Pitch of an optical phased array without grating lobes

The array factor of a phased array with emitters at equal spacing d has a principal maximum wherever neighbouring contributions differ in phase by a whole number of cycles. The derivation below finds all these maxima, separates those that propagate in air from those that do not, and obtains the upper bound below which the pitch leaves a single propagating lobe over a prescribed steering range.

1. Premises and conventions

The chip surface is parallel to the xy plane, and the half-space z > 0 is air, with refractive index set to 1. The plane z = 0 lies just above the whole structure. The light has vacuum wavelength λ, wavenumber k = 2π/λ and time factor exp(−iωt).

There are N ≥ 2 emitters, numbered m = 0, 1, …, N − 1. They are long strips parallel to y, and their field does not depend on y; Section 7 relaxes this condition. The strips repeat along x with pitch d.

The field that emitter m produces in the plane z = 0 is a shifted copy of the field of emitter 0, with equal amplitude and a phase that grows linearly with m:

u_m(x) = exp(imψ) u_0(x − md).

Here u is any one Cartesian component of the electric field and ψ is the phase increment between neighbours. The premise includes the effect of the layers below the emitters, provided that this effect is the same for each emitter.

Directions are described by the angle θ from the surface normal, positive towards +x, and by s = sin θ. The steering range is |θ₀| ≤ θ_max with 0 ≤ θ_max < π/2, and S = sin θ_max.

A lobe means a principal maximum of the array factor, defined in Section 3. A lobe is counted as propagating if its direction satisfies |s| ≤ 1, so that the grazing directions s = ±1 are included. Lower maxima between the principal ones are side lobes and are not counted.

2. Which field components propagate

In air the component u obeys the Helmholtz equation

∂²u/∂x² + ∂²u/∂z² + k²u = 0.

Write the field in the plane z = 0 as a Fourier integral over k_x. Each Fourier component continues into the air as

exp[i(k_x x + k_z z)].

Inserting this expression into the Helmholtz equation gives

k_z² = k² − k_x².

For |k_x| < k the root k_z is real, and the positive root is taken because the light leaves the surface. The component is then a plane wave with direction (k_x, k_z)/k = (sin θ, cos θ), hence

k_x = k sin θ = ks.

For |k_x| > k the root is imaginary. The solution that stays bounded in z > 0 decays as exp(−|k_z|z) and carries no far field. At |k_x| = k the wave travels along the surface. The propagating interval is therefore −1 ≤ s ≤ 1, where s = k_x/k now also labels components outside that interval.

3. The array factor

Let f(k_x) be the Fourier transform of the field of emitter 0:

f(k_x) = ∫ u_0(x) exp(−ik_x x) dx.

For emitter m, substitute x = x′ + md in the corresponding integral. The shift contributes the factor exp(−ik_x md), and the drive contributes exp(imψ). The sum over all emitters is

U(k_x) = f(k_x) A, with A = Σ exp(−imδ), m = 0 to N − 1,

where

δ = k_x d − ψ = kds − ψ.

The factor f belongs to a single emitter. The factor A, the array factor, contains the pitch and the drive.

The sum is geometric. For exp(−iδ) ≠ 1,

A = [1 − exp(−iNδ)]/[1 − exp(−iδ)].

Since |1 − exp(−iφ)| = 2|sin(φ/2)| for real φ, the squared magnitude is

|A|² = sin²(Nδ/2)/sin²(δ/2).

For exp(−iδ) = 1 each term of the sum equals 1, so |A|² = N².

This is the largest possible value. By the triangle inequality, |A| ≤ N, with equality if and only if all N terms have the same phase. The terms m = 0 and m = 1 have the same phase if and only if exp(−iδ) = 1, and then all other terms agree with them. The principal maxima are therefore located at

δ = 2πq, q any integer.

4. Directions of the lobes

Let the intended lobe be the one with q = 0 and direction s₀ = sin θ₀. Setting δ = 0 gives the required drive,

ψ = kds₀ = 2πd sin θ₀/λ.

For general q the condition kds − ψ = 2πq gives

s_q = s₀ + 2πq/(kd) = s₀ + qλ/d.

In the variable s the lobes form a regular ladder with spacing

g = λ/d.

Steering moves the entire ladder without changing its spacing. The question is thus when the interval [−1, 1] contains one rung and no other.

5. Condition for one steering direction

Claim: with the intended lobe at s₀, where |s₀| ≤ 1, no other lobe propagates if and only if

g > 1 + |s₀|.

Take s₀ ≥ 0 first.

Necessity. The lobe q = −1 is at s₀ − g. Because g > 0 and s₀ ≤ 1, this position is below 1. The lobe can thus be outside [−1, 1] only on the negative side, which requires s₀ − g < −1, or g > 1 + s₀.

Sufficiency. Suppose g > 1 + s₀. For each q ≤ −1,

s_q = s₀ + qg ≤ s₀ − g < −1.

For each q ≥ 1,

s_q = s₀ + qg ≥ s₀ + g > 1 + 2s₀ ≥ 1.

All lobes with q ≠ 0 are outside the propagating interval.

For s₀ < 0, reversing the x axis changes s₀ into −s₀ and q into −q. The same argument then gives g > 1 − s₀ = 1 + |s₀|, which completes the proof.

The first unwanted lobe appears on the side opposite to the steering direction: for s₀ > 0 it enters at s = −1, along the surface.

6. Condition for a steering range

The array must satisfy g > 1 + |s₀| for every |θ₀| ≤ θ_max. The right-hand side is largest at the ends of the range, where |s₀| = S. The requirement for the whole range is therefore the single inequality λ/d > 1 + S, or

d < λ/(1 + sin θ_max).

This condition is both necessary and sufficient for the absence of a second propagating lobe in the array factor. At equality, steering to θ_max places the lobe q = −1 exactly at s = −1, which is why the inequality is strict under the stated convention.

For an array that is not steered, θ_max = 0 and the condition becomes d < λ.

Now let the array steer over the whole open half-space, |θ₀| < π/2. The inequality must hold for every S with 0 ≤ S < 1.

If d ≤ λ/2, then for each such S

λ/(1 + S) > λ/2 ≥ d,

and the condition is met. If d > λ/2, then λ/d − 1 < 1. One can choose S with 0 ≤ S < 1 and S ≥ λ/d − 1. For this choice d ≥ λ/(1 + S), and the condition fails. Steering over the whole half-space therefore requires

d ≤ λ/2.

Equality is allowed here because the directions θ₀ = ±π/2 themselves are not part of the open half-space.

The result can also be read at fixed pitch. For λ/2 < d < λ, the steering directions without a second lobe are those with

|sin θ₀| < λ/d − 1.

For d ≥ λ this set is empty.

The drive has a related property. Within the permitted pitch and range,

|ψ| ≤ 2πdS/λ ≤ 2πS/(1 + S) < π,

where the last step follows from 2S < 1 + S for S < 1. A phase increment between −π and π thus suffices for every steering direction, and different directions in the range use different increments.

7. Emission tilted along the strips

Let the field now vary along each strip as exp(ik_y y), with k_y = k sin α and |α| < π/2, equally for all emitters. The Helmholtz equation in three dimensions gives

k_z² = k² − k_y² − k_x² = k² cos² α − k_x².

The propagating components now satisfy |k_x| ≤ k cos α. Define the steering angle at fixed α by k_x = k cos α sin θ. The array factor and its maxima in k_x are unchanged, with spacing 2π/d. Divided by k cos α, this spacing becomes

g = λ/(d cos α).

Sections 5 and 6 then apply with this g, and the condition is

d < λ/[cos α (1 + sin θ_max)].

Because cos α ≤ 1, a pitch that satisfies the condition for α = 0 satisfies it for every tilt α, with θ defined as above.

8. Excluding the full width of the lobe

The condition of Section 6 places the peak of each unwanted lobe outside the propagating interval. With finite N a lobe also has a width, and its flank can reach into the interval.

The zeros of |A|² next to a principal maximum follow from sin(Nδ/2) = 0 with sin(δ/2) ≠ 0. They are at

δ = 2πq ± 2π/N.

Since δ changes by kd times the change in s, the lobe extends from s_q − g/N to s_q + g/N.

Consider steering to s₀ = S. The lobe q = −1 is the nearest one on the negative side. Its inner zero is at S − g + g/N. The full lobe between its zeros is outside [−1, 1] if and only if

S − g(1 − 1/N) ≤ −1.

Solving for the pitch gives

d ≤ (1 − 1/N) λ/(1 + sin θ_max).

For smaller s₀ the same zero moves further in the negative direction, and lobes with q < −1 are further out still. Reversal of the x axis gives the same condition for positive q. The inequality therefore holds the complete unwanted lobes outside the propagating interval for the whole steering range. As N grows, the factor 1 − 1/N tends to 1 and the bound tends to that of Section 6.

9. Illustration: a germanium-on-silicon array

Consider 32 parallel germanium waveguide emitters on silicon which radiate into air at λ = 4.6 µm and fulfil the premises of Section 1. The emission has no tilt along the strips, and the array is to steer up to θ_max = 40° on either side of the normal. The refractive indices of germanium and silicon do not enter the pitch condition, since the lobe spacing is set by d and the propagating interval by the wavelength in air.

With sin θ_max = 0.643, the condition on the lobe peaks is

d < λ/(1 + sin θ_max) = 2.800 µm.

Excluding the full lobes between their first zeros requires

d ≤ (1 − 1/N) λ/(1 + sin θ_max) = 2.713 µm.

Choose d = 2.7 µm, which satisfies both conditions. At the edge of the steering range, θ₀ = 40°, the drive needs a phase increment of 135.8° between neighbours. The nearest unwanted lobe has its peak at

s₋₁ = sin θ_max − λ/d = -1.061,

and its inner zero is at s = -1.008. Both values are below −1, so the entire lobe is outside the propagating interval. At the grazing direction s = −1 the squared array factor is 0.0149 of its peak value; this remainder belongs to a side lobe. With this pitch the peak of a second lobe would reach the surface direction at a steering angle of 44.7°, which is beyond the specified range.

For comparison, take d = 3.2 µm, which exceeds the limit. Steering to 40° then gives s₋₁ = -0.795. This value is inside the propagating interval, and a second lobe appears at θ = -52.6° with the same array factor as the intended one. For this wider pitch the steering range without a second lobe ends at 25.9°.

The pitch condition of Section 6, d < λ/(1 + sin θ_max), is plotted against θ_max for λ = 4.6 µm, together with the stricter bound of Section 8 for N = 32. Each horizontal line marks one of the two pitches and meets the bound for the lobe peaks where its steering range without a second lobe ends. At θ_max = 40° the chosen pitch lies just below both bounds, and the wider one lies above both.

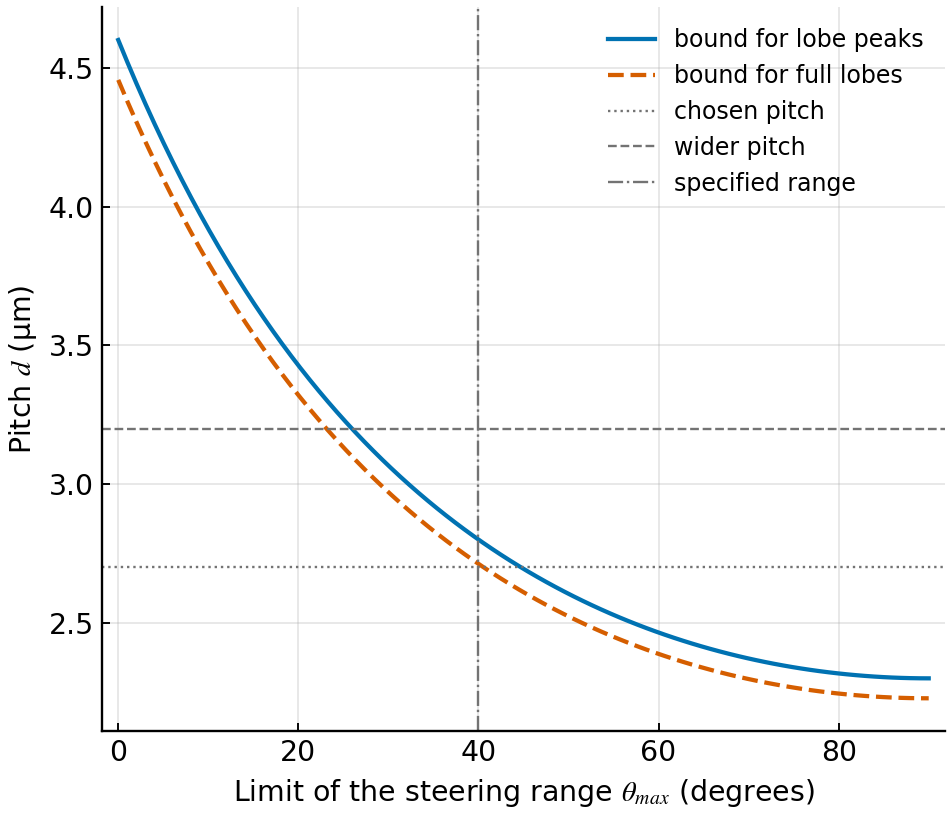

Steering over the whole open half-space at the same wavelength would require d ≤ λ/2 = 2.30 µm. For the specified range of ±40°, the chosen pitch of 2.7 µm leaves the intended lobe as the single propagating principal maximum.